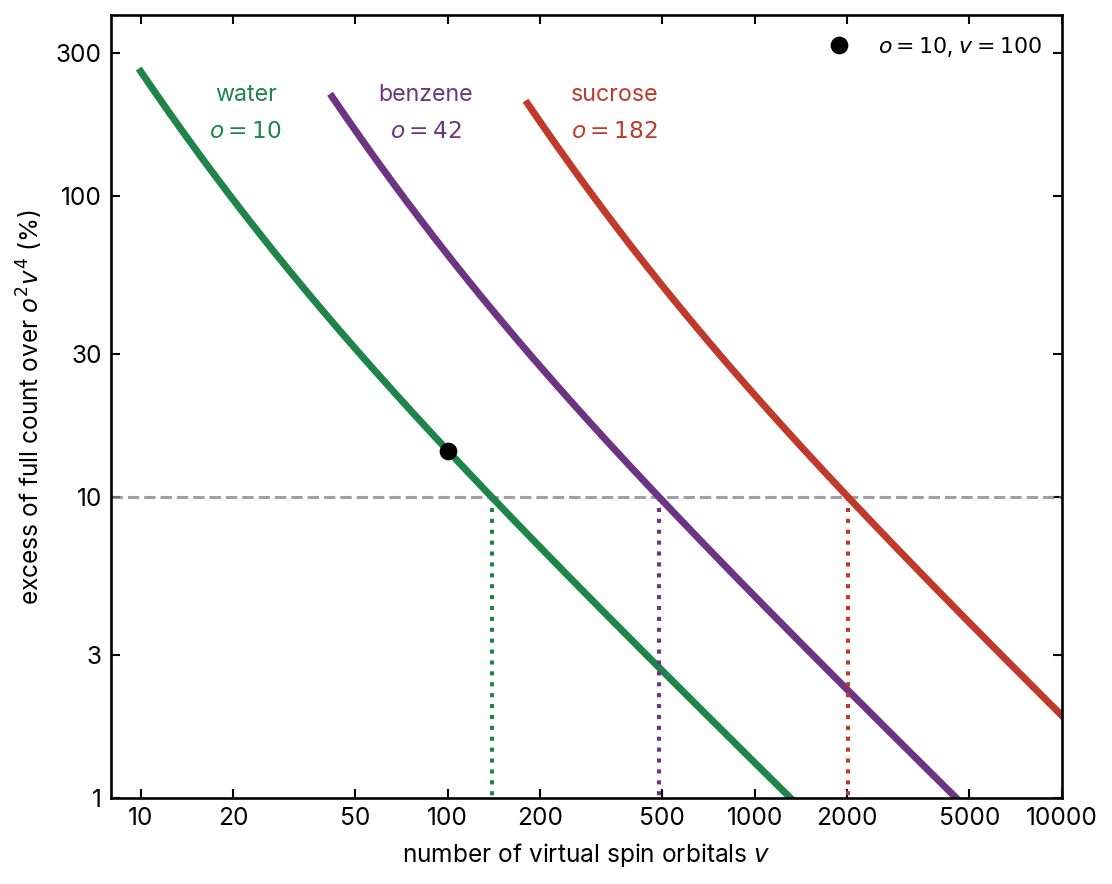

Suppose you want to know what a calculation will cost before you start it. The method here is configuration interaction with single and double excitations. It mixes into a reference state all configurations in which one or two electrons have been lifted into empty orbitals. With $o$ occupied and $v$ empty, or virtual, spin orbitals, the price of one iteration is usually quoted as $o^2v^4$ multiplications. The curves show how much a fuller count adds to that, for dense arrays with no shortcuts.

Start at the top left end of each curve, where $v=o$. All three begin above 200%, so the true count is more than three times the quoted one. The reason is that three processes compete. Two excited electrons can scatter off each other, which costs $o^2v^4$. An excited electron can scatter off a hole, at $o^3v^3$. Two holes can scatter, at $o^4v^2$. When $v=o$ these cost the same, and the formula has kept one of the three.

Now follow a curve down to the right. Each exchange of a virtual label for an occupied one makes a process cheaper by $o/v$, so the first process pulls ahead. Six smaller contractions also contribute, three at $o^2v^3$ and three at $o^3v^2$. Put everything together and the excess, as a fraction, factorizes:

$$\text{excess}=\frac{o+3}{v}\left(1+\frac{o}{v}\right).$$

Terms smaller still are left out; at the black dot they amount to about a hundredth of a percent.

Let's say that 10% is good enough. Go along the dashed line, drop down each dotted line, and divide the $v$ you find there by the number of electrons, $o$. For water you get about 14, for sucrose about 11. The small molecule needs more virtual orbitals per electron, and the 3 in the formula is why: it matters beside 10 and hardly at all beside 182. At this level the bracket is close to 1.1, which gives a rule you can carry away:

$$v\gtrsim 11\,(o+3)\quad\text{for 10\% or better.}$$

For 1%, the bracket is practically 1, and you need $v\approx100\,(o+3)$. Check it on the bottom axis. For benzene the rule says 4500; look where the purple curve leaves the frame. For sucrose it says 18,500, which is why the red curve runs out through the right-hand side instead.

So where do real calculations sit? Take a common basis of triple-zeta quality, cc-pVTZ. It has 30 functions for each carbon or oxygen and 14 for each hydrogen, and each function gives two spin orbitals. Benzene then has $2\times(6\times30+6\times14)=528$ spin orbitals. Take away the 42 occupied ones and 486 are virtual. Find that on the purple curve. The same sum gives 106 for water and 1814 for sucrose; find those on green and red.

The three points lie at nearly the same height, though the molecules differ eighteenfold in electron number. A basis of given quality roughly fixes $v/o$, and that ratio controls most of the error. A bigger molecule therefore does little to improve the simple formula. A richer basis does: it moves you down your own curve.

If you work with coupled cluster, keep the power law but not these percentages. Its singles-and-doubles version also grows as $o^2v^4$, but several of its contractions reach that leading cost, so the total can be several times larger, depending on how the products are ordered.

For configuration interaction, then, $o^2v^4$ is a budget good to about 10% from a triple-zeta basis upward. Near $v=o$, multiply it by at least three.